QUESTION

How much energy does a neutral beam keep after grazing reflection, and what source voltage does that require?

I want a directed beam of neutral O₂ for the removal step of an atomic layer etch. O₂⁺ ions are accelerated out of a source and strike a tantalum plate at 3°, measured from the surface plane. They leave the plate as O₂ molecules, neutralised and not dissociated, and travel on to the wafer. Removal there needs a translational energy above some threshold E_th.

Suppose the total deflection T is small and is shared equally among k elastic collisions with plate atoms. How does the retained fraction of the energy depend on T, on k and on the two masses? Why do many weak collisions cost less than one stronger collision with the same total deflection? And how do I get from there to the source voltage? I would like to see every step, including what "elastic" means when the projectile is a molecule.

ANSWER

Write M₁ for the projectile mass, M₂ for the mass of a plate atom, and μ = M₁/M₂. To leading order in T,

    E′/E = 1 − μT²/k.

For a singly charged ion that starts at rest, the source voltage V must then satisfy

    eV > E_th / (1 − μT²/k).

The derivation follows from the premises below.

1. Premises and conventions

(a) Angles are in radians in all formulas. The angle of incidence α is measured from the surface plane, not from its normal. Reflection is specular, so the beam turns through T = 2α.

(b) The ion carries one elementary charge e and starts at rest. The source voltage V is the full potential difference between its starting point and the plate. It therefore arrives with E = eV.

(c) Neutralisation leaves the translational energy unchanged. The image force on the ion and the mass of the captured electron are left out, so M₁ is the same before and after.

(d) The reflection consists of k successive collisions, each with a different plate atom. Each atom is at rest beforehand and recoils as a free particle. Motion is non-relativistic.

(e) Each collision is elastic: translational energy is shared between projectile and atom, and no internal energy changes. The molecule thus counts as one particle of mass M₁. Section 8 replaces this premise by another one.

(f) All deflections lie in one plane and have the same sense. Each equals θ = T/k, so they add up to T.

(g) The molecule loses no energy between plate and wafer. The threshold E_th refers to the translational energy of the whole molecule.

2. One collision, without approximation

Let the projectile have momentum p before the collision and p′ after it, with angle θ between the two directions. Momentum conservation gives the atom the vector difference of the two momenta. By the law of cosines, its magnitude Q obeys

    Q² = p² + p′² − 2pp′ cos θ.    (1)

Energy conservation reads

    p²/(2M₁) = p′²/(2M₁) + Q²/(2M₂).    (2)

Divide (2) by p²/(2M₁), insert (1), and set x = p′/p:

    1 − x² = μ(1 + x² − 2x cos θ).    (3)

Collecting powers of x gives a quadratic equation:

    (1 + μ)x² − 2μx cos θ − (1 − μ) = 0.

A quarter of its discriminant is μ²cos²θ + (1 + μ)(1 − μ) = 1 − μ²sin²θ. The solutions are therefore

    x = [μ cos θ ± √(1 − μ²sin²θ)] / (1 + μ).    (4)

A vanishing deflection by a vanishing force must leave the momentum unchanged. At θ = 0 the upper sign gives x = 1, as required. The lower sign gives (μ − 1)/(μ + 1), which is negative for μ < 1 and belongs to a head-on collision for μ > 1. A weak collision is on the branch with the upper sign. The root is real when μ sin θ ≤ 1, which holds for sufficiently small θ at any fixed μ.

The retained fraction in one collision is K(θ) = x², since the kinetic energy is proportional to the square of the momentum. The energy E itself has dropped out: K depends on μ and θ.

3. The small-angle limit

Through second order in θ,

    cos θ = 1 − θ²/2,
    √(1 − μ²sin²θ) = 1 − μ²θ²/2.

With the upper sign, (4) becomes

    x = [μ − μθ²/2 + 1 − μ²θ²/2] / (1 + μ)
      = 1 − μ(1 + μ)θ² / [2(1 + μ)]
      = 1 − μθ²/2.

Squaring, and keeping terms through second order, gives

    K(θ) = 1 − μθ².    (5)

The momentum transfer explains this form. A small turn through θ at nearly constant speed requires a sideways impulse Q = pθ. The atom takes up that impulse and so acquires the energy

    Q²/(2M₂) = p²θ²/(2M₂) = (M₁/M₂)θ²E.

This is the loss in (5). It is quadratic in the angle because a recoil energy is quadratic in the impulse. It is inversely proportional to M₂ because a heavier atom takes up the same impulse with less energy.

4. A check in the centre-of-mass frame

The same result can be reached without solving (3). Let v be the initial speed. The centre of mass moves at speed μv/(1 + μ), and relative to it the projectile moves at v/(1 + μ). An elastic collision turns the relative velocity through an angle χ and keeps its magnitude. Back in the laboratory frame, the final velocity has the components

    along the beam:   v(μ + cos χ)/(1 + μ),
    across the beam:  v sin χ/(1 + μ).

The sum of their squares, divided by v², is

    K = (1 + μ² + 2μ cos χ)/(1 + μ)²,

and the deflection follows from

    tan θ = sin χ/(μ + cos χ).

For small χ these become K = 1 − μχ²/(1 + μ)² and θ = χ/(1 + μ). Eliminating χ gives K = 1 − μθ², in agreement with (5).

5. From one collision to k collisions

After the first collision the projectile has energy K(θ)E. The second atom is also at rest, and K does not depend on the incoming energy. The second collision therefore multiplies the energy by K(θ) again, with θ now measured from the new direction of flight. After k equal deflections,

    E′/E = [K(T/k)]ᵏ.    (6)

Insert (5) with θ = T/k:

    E′/E = [1 − μT²/k²]ᵏ.

The binomial expansion starts with 1 − k·μT²/k². Its next term is of order T⁴. Hence, for fixed μ and k and small T,

    E′/E = 1 − μT²/k = 1 − (M₁/M₂)T²/k.    (7)

One factor of k counts the collisions, and the factor 1/k² comes from the square of each smaller angle. The product is 1/k. Splitting the same total turn into k equal parts therefore divides the leading-order loss by k.

For specular reflection T = 2α, so (7) can also be written

    E′/E = 1 − 4μα²/k.    (8)

The factor 4 appears because the beam turns through twice its angle to the surface.

6. The next term, and its sign

The fourth-order term shows on which side of the true value (7) lies. Use

    cos θ = 1 − θ²/2 + θ⁴/24,
    sin²θ = θ² − θ⁴/3,
    √(1 − z) = 1 − z/2 − z²/8, with z = μ²sin²θ.

The numerator of (4) becomes

    (1 + μ) − μ(1 + μ)θ²/2 + μ(1 + 4μ − 3μ³)θ⁴/24.

Since 1 + 4μ − 3μ³ = (1 + μ)(1 + 3μ − 3μ²), division by 1 + μ leaves

    x = 1 − μθ²/2 + μ(1 + 3μ − 3μ²)θ⁴/24.

Squaring gives

    K = 1 − μθ² + μ(1 + 6μ − 3μ²)θ⁴/12.

For the product of k factors it is convenient to take the logarithm. With ln(1 + y) = y − y²/2,

    ln K = −μθ² + μ(1 − 3μ²)θ⁴/12.

Set θ = T/k, multiply by k, and exponentiate through fourth order in T:

    E′/E = 1 − μT²/k + μ²T⁴/(2k²) + μ(1 − 3μ²)T⁴/(12k³).    (9)

The two fourth-order terms together equal

    μT⁴(6μk + 1 − 3μ²)/(12k³).

This is positive whenever μ ≤ 2k, because then 3μ² ≤ 6μk. A projectile lighter than the plate atoms meets that condition for every k. For small T, formula (7) then slightly understates the retained energy, and a voltage computed from it errs on the high side.

7. Unequal sharing

Suppose the deflections θ₁, …, θₖ are not equal but still add up to T. Multiplying the factors 1 − μθᵢ² gives a leading-order loss μΣθᵢ². Write each angle as its mean T/k plus a deviation. The deviations sum to zero, so the cross terms vanish:

    Σθᵢ² = T²/k + Σ(θᵢ − T/k)².    (10)

The last sum is never negative. Equal sharing therefore gives the smallest leading-order loss for a given k.

An upper limit follows if no deflection is negative. In T² = (Σθᵢ)², the squares make up Σθᵢ² and all remaining products are at least zero. Thus Σθᵢ² ≤ T², and

    μT²/k ≤ leading-order loss ≤ μT².    (11)

The right-hand limit is the loss in one collision. If the sharing is unknown, setting k = 1 gives a leading-order voltage that suffices for every sharing of this kind, as long as the other premises hold.

8. What "elastic" demands of a molecule

An O₂ molecule can rotate and vibrate, so premise (e) is a real restriction. To see what it excludes, consider one collision in the opposite limit. The plate atom acts on one of the two oxygen atoms, and it does so too briefly for the bond to transmit any momentum during the impact. The molecule starts without rotation or vibration, and it stays bound afterwards.

Each oxygen atom has mass m = M₁/2. The struck atom receives an impulse of magnitude Q, so its velocity relative to its partner changes by Q/m. The reduced mass of the pair is m/2. The energy of relative motion is therefore

    ½ · (m/2) · (Q/m)² = Q²/(4m) = Q²/(2M₁).

This energy goes into rotation and vibration and is missing from the translation of the molecule. Equation (2) is replaced by

    p²/(2M₁) = p′²/(2M₁) + Q²/(2M₂) + Q²/(2M₁).    (12)

Momentum conservation (1) still holds, with p and p′ now the total momenta of the molecule. Dividing as before gives equation (3) with μ replaced by 1 + μ. The small-angle result follows by the same replacement:

    E′/E = 1 − (1 + μ)T²    (one sudden collision).    (13)

The internal energy takes the fraction T² and the recoil of the plate atom takes μT². Their ratio is 1/μ = M₂/M₁, so on a plate of heavier atoms the internal share is the larger one. Leaving the plate undissociated is thus not the same as being reflected elastically. Formula (7) needs the second property as well.

9. The source voltage

By premises (b) and (c), the molecule enters the sequence of collisions with translational energy eV. By (7) and (g), it reaches the wafer with eV(1 − μT²/k). Removal requires this to exceed E_th. The factor in brackets is positive for small T, so dividing by it preserves the inequality:

    V > V_min = E_th / [e(1 − μT²/k)].    (14)

To the same order, V_min = (E_th/e)(1 + μT²/k). The first term is the voltage that would suffice without any loss, and the second compensates for the recoils.

If the sudden collision of section 8 takes the place of the elastic sequence, (13) gives instead

    V_min = E_th / {e[1 − (1 + μ)T²]}.    (15)

The voltage thus depends on three things besides the masses and the angle: the threshold, the number of collisions and the internal energy. Equation (14) sets it once E_th and k are known and the internal energy does not change.

10. Numerical illustration: O₂⁺ on tantalum at 3°

Inputs. The masses are M₁ = 31.998 amu for O₂ and M₂ = 180.948 amu for Ta. I assume k = 3 equal collisions and a removal threshold E_th = 50 eV for a model surface layer on the wafer. The voltages below belong to this model; they are not measured properties of tantalum or of a particular etched film.

Mass ratio and deflection:

    μ = 0.1768
    T = 2 × 3° = 0.1047 rad

Elastic loss from (7):

    μT²/k = 6.46 × 10⁻⁴
    E′/E = 0.999354

Solving the conservation law (3) for each collision numerically, without the small-angle expansion, gives a retained fraction that is higher by 2.7 × 10⁻⁷. The sign agrees with section 6.

Source voltage from (14):

    V_min = 50.032 V

This is 32.3 mV above the 50 V that would suffice without loss. At V_min the plate atoms together take up 32.3 meV, or 10.8 meV each to leading order.

The other two cases show how the answer depends on the premises:

    one elastic collision (k = 1):    V_min = 50.097 V
    one sudden collision, from (15):  V_min = 50.654 V

In the sudden case, 0.555 eV goes into rotation and vibration of the molecule at that voltage.

The plot below shows how far V_min lies above E_th/e as the angle of incidence varies, from (14) and (15) for O₂ on tantalum with E_th fixed at 50 eV. On the logarithmic axes the three curves are nearly straight and parallel, because each leading-order loss grows as α². Over the whole range, sharing the turn among three elastic collisions needs the least extra voltage, and the sudden collision needs the most.

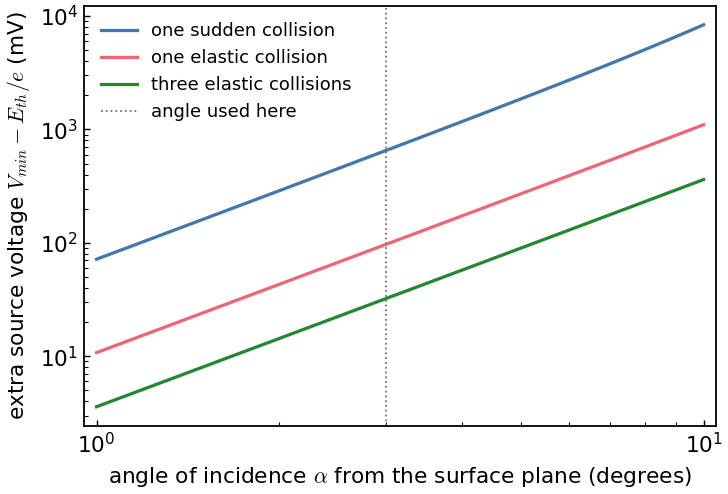

For the elastic reflection you describe, with the assumed threshold and number of collisions, the source voltage must therefore exceed 50.032 V.